Edge permittivity across a dielectric interface

A finite-volume Poisson solver needs one displacement flux for each mesh edge. When the edge crosses from one dielectric into another, the two materials act in series. This page first takes the arithmetic mean of their permittivities, which is wrong, then finds the fault and repairs it.

1. Model and conventions

The edge runs along x from node A at x = 0 to node B at x = h. A planar interface normal to the edge lies at x = h₁, and h₂ = h − h₁. The permittivity is ε₁ on the first part and ε₂ on the second; both are positive constants. The potential φ depends on x alone. There is no volume charge between the nodes and no charge on the interface.

The field is E = −dφ/dx and the displacement is D = εE, in SI units. The voltage is U = φ(A) − φ(B), so a positive U gives a positive D, directed from A to B. All fluxes are per unit area. Relative permittivities are written κ, with ε = κε₀.

The example is a model stack with the layer order of HfO₂ on an SiO₂ interlayer. Part 1 is the interlayer, with thickness 1 nm and an assumed κ₁ = 4. Part 2 is the high-κ layer, with thickness 2 nm and an assumed κ₂ = 20. The voltage across the stack is U = 1 V. The numbers below are results of this model. At first a single edge spans the whole stack, so h₁ and h₂ are the two layer thicknesses.

2. WRONG ATTEMPT: arithmetic mean

Line (W2) is wrong, and so is the result (W4) with the values computed from it.

Write ⟨f⟩ for the average of f over the edge, (1/h) ∫ f dx from 0 to h. Without charge, D is the same at every x, so it equals its own average:

(W1)  D = ⟨εE⟩

(W2)  ⟨εE⟩ = ⟨ε⟩⟨E⟩

(W3)  ⟨E⟩ = U/h and ⟨ε⟩ = (h₁ε₁ + h₂ε₂)/h

(W4)  D = ε_a U/h, with ε_a = (h₁ε₁ + h₂ε₂)/h

For the model stack this gives ε_a/ε₀ = 14.7 and D = 0.0433 C/m². Both values are wrong as the edge permittivity and the edge flux.

3. The symptom

Put the flux from (W4) back into the layers. In layer i the field is D/εᵢ, so the voltage drop is Dhᵢ/εᵢ:

interlayer: 1.22 V
high-κ layer: 0.489 V
sum: 1.71 V

The applied voltage is 1 V. The interlayer drop alone exceeds it, although both drops have the same sign and must add up to U. The flux therefore contradicts the boundary potentials from which it was computed.

4. The faulty line

The fault is (W2): the average of a product was replaced by the product of the averages. Lines (W1) and (W3) are correct. For quantities that are constant in each part, multiplying out the averages gives

⟨εE⟩ − ⟨ε⟩⟨E⟩ = (h₁h₂/h²)(ε₁ − ε₂)(E₁ − E₂).

Since D is common to both parts, E₁ = D/ε₁ and E₂ = D/ε₂, hence

E₁ − E₂ = −D(ε₁ − ε₂)/(ε₁ε₂).

The field is larger where the permittivity is smaller. For U > 0 and ε₁ ≠ ε₂ the right-hand side of the first equation is negative, and ⟨ε⟩⟨E⟩ overestimates D.

5. The mended derivation

Step 1. Gauss's law without volume charge gives dD/dx = 0 inside each part. Without interface charge, the normal component of D is continuous at x = h₁. One value of D therefore holds along the whole edge.

Step 2. The potential is continuous, so the two voltage drops add up:

U = ∫ E dx = Dh₁/ε₁ + Dh₂/ε₂.

Step 3. Solve for D:

D = U/(h₁/ε₁ + h₂/ε₂).

Step 4. Write this in the form of a uniform edge, D = ε_s U/h. Then

ε_s = (h₁ + h₂)/(h₁/ε₁ + h₂/ε₂).

This is the length-weighted harmonic mean. Under the premises of section 1 it gives the exact flux, wherever the interface cuts the edge.

Two checks follow from the formula. If ε₁ = ε₂ = ε, then ε_s = ε. If ε₂ grows without bound, part 2 carries no voltage and D tends to ε₁U/h₁, whereas the flux from (W4) grows without bound.

For the model stack, ε_s/ε₀ = 8.57 and D = 0.0253 C/m². The drops are 0.714 V in the interlayer and 0.286 V in the high-κ layer, and they add up to U.

6. Size of the error on the edge

Inserting E₁ − E₂ into the first equation of section 4, and using ⟨εE⟩ = D = ε_s U/h, gives

ε_a/ε_s = 1 + h₁h₂(ε₁ − ε₂)²/(h²ε₁ε₂).

With one edge across the model stack, the arithmetic mean makes the flux too large by 71.1 %. The capacitance per area, D/U, is too large by the same percentage.

The ratio contains the lengths through h₁/h and h₂/h alone. Shortening the edge while keeping these fractions leaves the relative error of its permittivity unchanged.

The plot below shows ε_a/ε₀ and ε_s/ε₀ against h₁/h, with κ₁ = 4 and κ₂ = 20 held fixed. The two means agree only at the ends, where the whole edge lies in one material; everywhere between them the arithmetic mean is too large. The vertical line marks the single edge across the model stack, at h₁/h = 0.333.

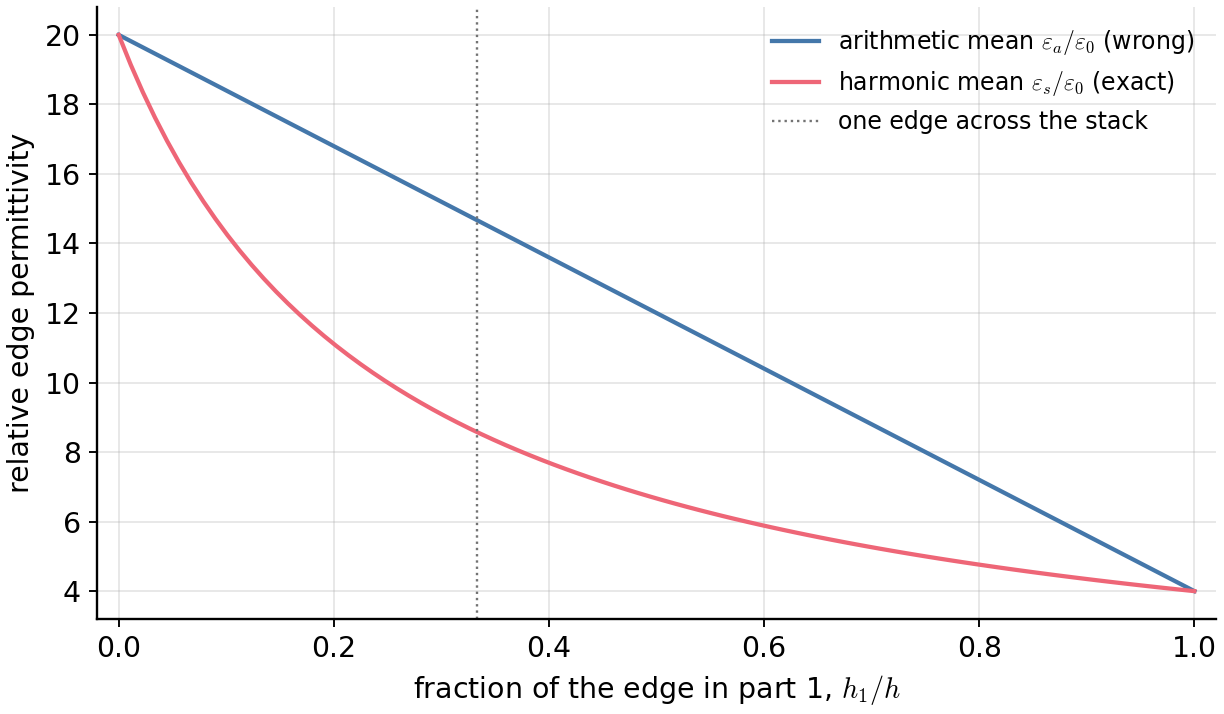

7. Size of the error on a finer mesh

Now divide the same stack into equal edges, one of which crosses the interface. From here on, h₁, h₂ and h belong to that crossing edge. The interior nodes carry no charge, so the balance at each node makes the fluxes of its two edges equal. All edges then share one D, and their voltage drops add up to U:

U = D S, where S is the sum of (edge length)/(edge permittivity).

Edges within one material contribute correctly. The crossing edge should contribute h/ε_s, but the slip gives h/ε_a. The sum is then too small by

ΔS = h/ε_s − h/ε_a = h₁h₂(ε₁ − ε₂)²/[ε₁ε₂(h₁ε₁ + h₂ε₂)].

With S the correct sum, the relative excess of the stack capacitance is

S/(S − ΔS) − 1 = ΔS/(S − ΔS).

Two meshes of the model stack show the effect:

Mesh of 5 edges, each 0.600 nm long. The interface splits the crossing edge into 0.400 nm and 0.200 nm. The capacitance is too large by 15.0 %.

Mesh of 20 edges, each 0.150 nm long. The interface splits the crossing edge into 0.100 nm and 0.0500 nm. The capacitance is too large by 3.38 %.

Both crossing edges are split in the same proportion, so the relative error of the edge permittivity is the same in both meshes. At fixed proportion ΔS is proportional to h, and the error of the stack capacitance tends to zero linearly with h. Convergence under refinement therefore does not show that the edge formula is right.

With ε_s in place of ε_a, ΔS is zero and each of these meshes gives the same exact capacitance. In the solver, the coefficient that multiplies the potential difference of a crossing edge is 1/(h₁/ε₁ + h₂/ε₂) per unit area.